\section*{Intraband screening in a Bi-type pocket model}

\subsection*{Problem}
A model semimetal, standing for ellipsoidal pockets of Bi, has parabolic, doubly degenerate bands and these assumed parameters:
\begin{itemize}
\item three electron ellipsoids, turned into each other by the threefold rotation about $z$, with principal masses $m_1=$ 0.005 $m_e$ and $m_2=$ 0.2 $m_e$ in the plane and $m_3=$ 0.02 $m_e$ along $z$;
\item one hole spheroid with $M_\perp=$ 0.06 $m_e$ and $M_z=$ 0.6 $m_e$;
\item equal total electron and hole densities $n=$ 0.0003 nm$^{-3}$;
\item a constant scalar $\varepsilon_b=$ 100, comprising the vacuum and interband terms.
\end{itemize}
For $T\to0$, find the dielectric tensor for $q\to0$ at $\hbar\omega=$ 20 meV, and the head of $W$ when $\omega\to0$ precedes $q\to0$. Use SI units and neglect local fields.

\subsection*{Result}
At fixed $\omega\neq0$,
\begin{equation}
\varepsilon_{ab}=\varepsilon_b\delta_{ab}-\frac{\omega_{p,ab}^2}{\omega^2},\qquad
\omega_{p,ab}^2=\frac{2e^2}{\varepsilon_0V}\sum_{n\mathbf k}v_av_b\left(-\frac{\partial f}{\partial E}\right).
\label{dyn}
\end{equation}
With $\omega\to0$ first,
\begin{equation}
\varepsilon=\varepsilon_b+\frac{e^2N(E_F)}{\varepsilon_0q^2},\qquad
W=\frac{e^2}{\varepsilon_0q^2\varepsilon}\to\frac1{N(E_F)}.
\label{stat}
\end{equation}
The sum counts each doublet once; $N(E_F)$ is the density of states per volume, including both partners. The model gives $\varepsilon_{xx}=\varepsilon_{yy}=$ −23.2, $\varepsilon_{zz}=$ 46.6 and $W\to$ 19.6 eV\,nm$^3$.

\subsection*{Solution}
\textbf{Two limits.} Write $\varepsilon=\varepsilon_b-e^2P/(\varepsilon_0q^2)$. With $\pm$ denoting $\mathbf k\pm\mathbf q/2$, the intraband Adler--Wiser term is
\begin{equation}
P=\frac2V\sum_{n\mathbf k}\frac{f_--f_+}{\hbar\omega+i0^+-(E_+-E_-)}\,[1+O(q^2)],
\end{equation}
where the bracket is the squared overlap summed over the final doublet. For smooth $f$, before $T\to0$, both differences are odd in $\mathbf q$, so to leading order
\begin{equation}
P=\frac2V\sum_{n\mathbf k}\left(-\frac{\partial f}{\partial E}\right)
\frac{\mathbf q\cdot\mathbf v}{\omega+i0^+-\mathbf q\cdot\mathbf v}.
\end{equation}
At fixed $\omega$, expand in $\mathbf q\cdot\mathbf v/\omega$. The linear term vanishes because $\mathbf v(-\mathbf k)=-\mathbf v(\mathbf k)$; the quadratic term gives \eqref{dyn}. At $\omega=0$ the fraction is $-1$, so $P\to-N(E_F)$, which gives \eqref{stat}.

\textbf{Pocket sums.} For pocket $s$ with density $n_s$, set $k_i=\sqrt{m_i}\,u_i$. Then $E=\hbar^2u^2/2$, measured from the band edge into the pocket, and
\begin{equation}
E_s=\frac{\hbar^2(3\pi^2n_s)^{2/3}}{2(m_1m_2m_3)^{1/3}},\qquad
N_s=\frac{dn_s}{dE_s}=\frac{3n_s}{2E_s}.
\end{equation}
Since $\langle v_i^2\rangle=2E_s/(3m_i)$ on the Fermi surface, $N_s\langle v_i^2\rangle=n_s/m_i$. Adding the rotated electron pockets, with $n_s=n/3$ each, and the hole pocket gives
\begin{align}
\omega_{p,xx}^2&=\frac{e^2n}{\varepsilon_0}\left[\frac12\left(\frac1{m_1}+\frac1{m_2}\right)+\frac1{M_\perp}\right],\\
\omega_{p,zz}^2&=\frac{e^2n}{\varepsilon_0}\left[\frac1{m_3}+\frac1{M_z}\right].
\end{align}

\textbf{Numbers.} Here $\hbar\omega_{p,xx}=$ 222 meV and $\hbar\omega_{p,zz}=$ 146 meV. Equation \eqref{dyn} then gives
\begin{align}
\varepsilon_{xx}&=\text{100}-\left(\frac{\text{222 meV}}{\text{20 meV}}\right)^2=\text{-23.2},\\
\varepsilon_{zz}&=\text{100}-\left(\frac{\text{146 meV}}{\text{20 meV}}\right)^2=\text{46.6}.
\end{align}

The in-plane component changes sign at 22.2 meV and the $z$ component at 14.6 meV, so that between these energies, and thus at the 20 meV of the problem, the two have opposite signs. The curves are $\varepsilon_{xx}$ and $\varepsilon_{zz}$ from \eqref{dyn} against $\hbar\omega$ for $q\to0$, with the masses, $n=$ 0.0003 nm$^{-3}$ and $\varepsilon_b=$ 100 held fixed.

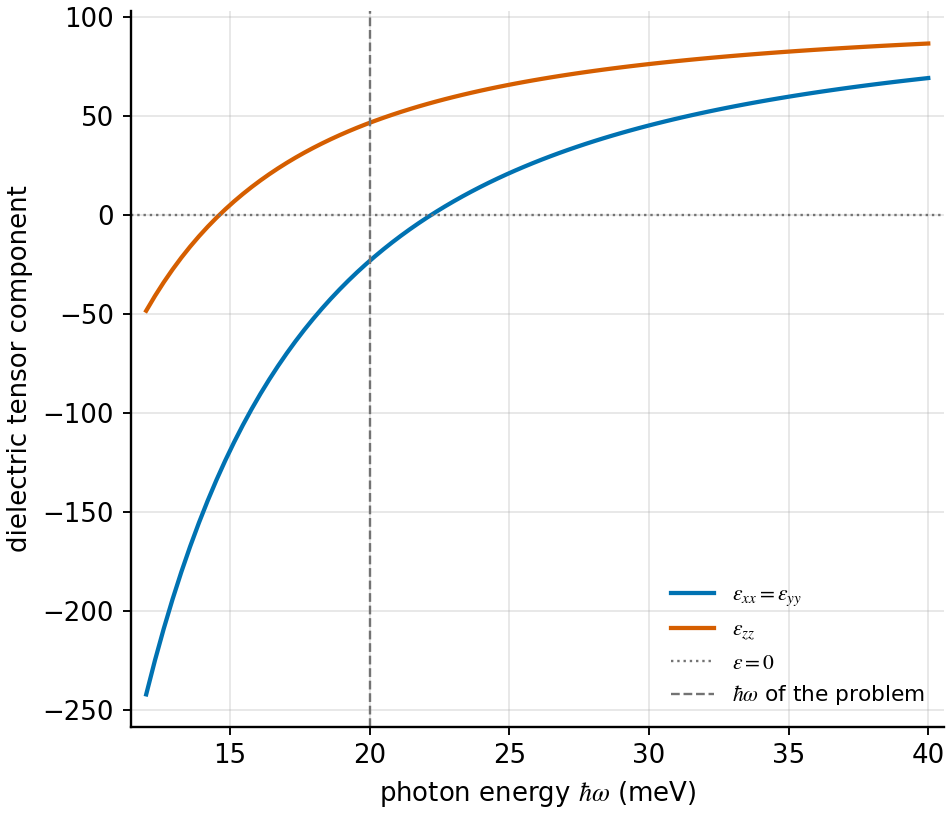

The Fermi energies are $E_e=$ 28.9 meV and $E_h=$ 12.6 meV, so
\begin{equation}
N(E_F)=\frac{3n}{2}\left(\frac1{E_e}+\frac1{E_h}\right)=\text{0.0511 eV$^{-1}$\,nm$^{-3}$}.
\end{equation}
Its inverse is the stated head of $W$. The static screening length is $[\varepsilon_0\varepsilon_b/(e^2N(E_F))]^{1/2}=$ 10.4 nm.

The limits do not commute: at fixed $\omega$, $W$ diverges as $q^{-2}$ along every direction with $\hat{\mathbf q}\cdot\boldsymbol\varepsilon\cdot\hat{\mathbf q}\neq0$, whereas the static head is finite.